# Appendix: Mean sheath voltage in a symmetric capacitive discharge

**Model and conventions.** Two equal plane electrodes stand at $x=0$ (electrode a) and $x=L$ (electrode b). Singly charged ions fill the gap with a density $n$ that is uniform and constant in time. Electrons have the same density $n$ in the bulk and density zero in the two sheaths, whose widths are $s_a(t)$ and $s_b(t)$. The electric field in the bulk is set to zero, so the bulk carries no voltage. The potential is $\Phi$, with $E=-\partial\Phi/\partial x$. Each sheath voltage is the bulk potential minus the potential of the adjacent electrode:

$$V_a=\Phi(s_a)-\Phi(0),\qquad V_b=\Phi(L-s_b)-\Phi(L).$$

The voltage across the whole discharge is

$$V(t)=\Phi(0)-\Phi(L)=V_1\sin\omega t .$$

It has no dc part, and its amplitude $V_1$ is half the peak-to-peak value. A bar denotes the average over one rf period. The abbreviation $K=en/\varepsilon_0$ is used throughout, with $e$ the elementary charge.

## Problem 1. Voltage across one sheath

Find the field in each sheath and express $V_a$ and $V_b$ through the sheath widths.

**Solution.** The charge density in a sheath is $en$, so Gauss's law reads $\partial E/\partial x=K$. The field vanishes at the sheath edge, because it is zero in the bulk and there is no surface charge at the edge. Integration from the edge gives

$$E=-K(s_a-x)\quad (0<x<s_a),$$

$$E=K\,(x-L+s_b)\quad (L-s_b<x<L).$$

Both fields point towards the adjacent electrode and accelerate positive ions onto it. The voltage of sheath a follows as

$$V_a=-\int_0^{s_a}E\,dx=K\int_0^{s_a}(s_a-x)\,dx=\frac{K s_a^2}{2}.$$

The same integration at electrode b gives $V_b=Ks_b^2/2$. Each sheath voltage is therefore quadratic in its width.

## Problem 2. The two sheaths move in opposition

Let the current in the sheaths be displacement current, with the particle currents to the electrodes omitted. Show that $s_a+s_b$ is constant in time.

**Solution.** In one dimension, charge conservation and Gauss's law make the total current density $J(t)$, conduction plus displacement, independent of $x$. Differentiating the fields of Problem 1 at fixed $x$ gives

$$J=\varepsilon_0\frac{\partial E}{\partial t}=-en\,\frac{ds_a}{dt}\quad\text{in sheath a},$$

$$J=\varepsilon_0\frac{\partial E}{\partial t}=en\,\frac{ds_b}{dt}\quad\text{in sheath b}.$$

Equating the two expressions yields $d(s_a+s_b)/dt=0$. Half of the constant sum is written

$$\bar s=\frac{s_a+s_b}{2} .$$

One sheath gains the width that the other loses, and the electron bulk moves between the electrodes as a slab of fixed thickness $L-s_a-s_b$.

## Problem 3. Sheath widths under a sinusoidal voltage

Find $s_a(t)$ and $s_b(t)$ for the applied voltage $V_1\sin\omega t$.

**Solution.** The two bulk edges are at the same potential, so $\Phi(s_a)=\Phi(L-s_b)$ and

$$V=V_b-V_a=\frac K2\left(s_b^2-s_a^2\right)=\frac K2\,(s_b+s_a)(s_b-s_a)=K\bar s\,(s_b-s_a).$$

The quadratic terms have combined into a linear relation between the discharge voltage and the difference of the widths. Setting $V=V_1\sin\omega t$ gives

$$s_b-s_a=2s_0\sin\omega t,\qquad s_0=\frac{1}{K\bar s}\,\frac{V_1}{2}.$$

Together with the constant sum this fixes both widths:

$$s_a=\bar s-s_0\sin\omega t,\qquad s_b=\bar s+s_0\sin\omega t .$$

Hence $\bar s$ is the time-averaged width of either sheath and $s_0$ is the amplitude of its oscillation. The amplitude of the discharge voltage satisfies

$$\frac{V_1}{2}=K\bar s\,s_0 .$$

A width cannot be negative, which requires $\bar s\ge s_0$.

## Problem 4. Mean voltage and the collapse condition

Calculate $\bar V_a/V_1$ for any ratio $r=\bar s/s_0\ge 1$. Then impose the condition that each sheath just collapses once per cycle.

**Solution.** The averages $\overline{\sin\omega t}=0$ and $\overline{\sin^2\omega t}=1/2$ give

$$\bar V_a=\frac K2\,\overline{(\bar s-s_0\sin\omega t)^2}=\frac K2\left(\bar s^2+\frac{s_0^2}{2}\right).$$

The result for $\bar V_b$ is the same, because the sign of the sine drops out of the average. Division by $V_1$, with $V_1/2=K\bar s\,s_0$, yields

$$\frac{\bar V_a}{V_1}=\frac14\left(r+\frac1{2r}\right).$$

The minimum width of either sheath is $\bar s-s_0$. A sheath that just collapses has minimum width zero, so $\bar s=s_0$ and $r=1$. Therefore

$$\boxed{\;\bar V_a=\bar V_b=\frac38\,V_1\;}$$

The derivative of the ratio,

$$\frac{d}{dr}\left(\frac{\bar V_a}{V_1}\right)=\frac14\left(1-\frac1{2r^2}\right),$$

is positive for $r\ge1$. The value $3/8$ is thus the smallest ratio of mean sheath voltage to rf amplitude that this model allows. A sheath that stays open throughout the cycle has a larger one.

## Problem 5. Waveform of the sheath voltage

With the collapse condition imposed, write $V_a(t)$ in terms of $V_1$. Find its peak, its harmonics and the fraction of the period during which it lies below its mean.

**Solution.** For $\bar s=s_0$ the amplitude is $V_1=2Ks_0^2$, so $Ks_0^2/2=V_1/4$ and

$$V_a=\frac{V_1}{4}(1-\sin\omega t)^2=\frac{V_1}{8}\left(3-4\sin\omega t-\cos2\omega t\right).$$

The constant term is the mean $3V_1/8$. The peak occurs at $\sin\omega t=-1$ and equals $V_1$: at that instant sheath b has collapsed and sheath a carries the whole discharge voltage. Sheath b has the waveform

$$V_b=\frac{V_1}{8}\left(3+4\sin\omega t-\cos2\omega t\right).$$

In the difference $V_b-V_a$ the constant terms and the second harmonics cancel, which leaves $V_1\sin\omega t$.

The condition $V_a<3V_1/8$ is equivalent to $(1-\sin\omega t)^2<3/2$, or $\sin\omega t>1-\sqrt{3/2}$. This holds for the fraction

$$f=\frac12+\frac1\pi\arcsin\left(\sqrt{\tfrac32}-1\right)$$

of the period, which is 0.572. The sheath voltage spends more than half of the cycle below its mean, and the mean lies below the midpoint $V_1/2$ between its extremes.

The voltage in units of $V_1$ is plotted over one rf period for each sheath and for the whole discharge, with $\bar s=s_0$ held fixed. Each sheath voltage has a broad minimum at zero and a narrower peak at $V_1$, half a period apart for the two sheaths. Both have the mean $3V_1/8$, while their difference is a pure sine about zero.

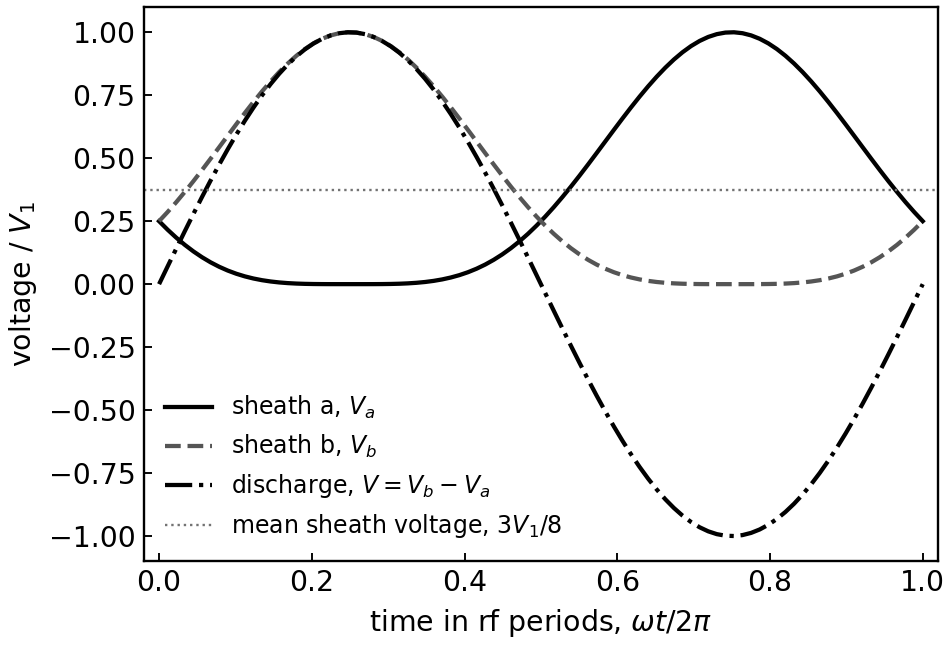

## Problem 6. Silicon wafer in an argon-fed etcher

A silicon wafer covers electrode a of a symmetric argon-fed etcher with a gap of 30 mm. The rf voltage amplitude across the discharge is 500 V. The wafer surface is taken to be at the potential of electrode a, and the ion density is assumed to be 10¹⁶ m$^{-3}$. Find the mean sheath voltage at the wafer, the sheath width, and the energy that an argon ion gains in the time-averaged sheath potential.

**Solution.** The mean sheath voltage is

$$\bar V_a=\frac38V_1,$$

which is 187.5 V. The instantaneous voltages at three phases are:

| $\sin\omega t$ | $V_a$ at the wafer (V) | $V_b$ (V) | $V=V_b-V_a$ (V) |
|---|---|---|---|
| $-1$ | 500 | 0 | −500 |
| $0$ | 125 | 125 | 0 |
| $1$ | 0 | 500 | 500 |

The density enters through the width. Solving $V_1=2Ks_0^2$ gives

$$s_0=\sqrt{\frac{\varepsilon_0V_1}{2en}},$$

so the mean width is 1.18 mm and the maximum width $2s_0$ is 2.35 mm. The sum of the two widths is also $2s_0$. It is smaller than the gap, so a bulk remains between the sheaths. Doubling the assumed density would reduce $s_0$ by the factor $\sqrt2$ and leave $\bar V_a$ unchanged, since $n$ does not appear in $3V_1/8$.

For the ion energy, consider a singly charged argon ion that crosses the sheath without collisions and responds to the time-averaged potential. The plane $x=2s_0$ is reached by the edge of sheath a at its maximum width. Between the instantaneous edge and this plane the field is zero, so the potential difference between the plane and the wafer equals $V_a(t)$ at every instant. Its time average is $\bar V_a$. The kinetic energy gained from the plane to the wafer is therefore

$$\Delta\mathcal E=e\bar V_a=\frac38\,eV_1,$$

which is 187.5 eV. This energy is independent of the ion mass and, within the model, of the assumed density.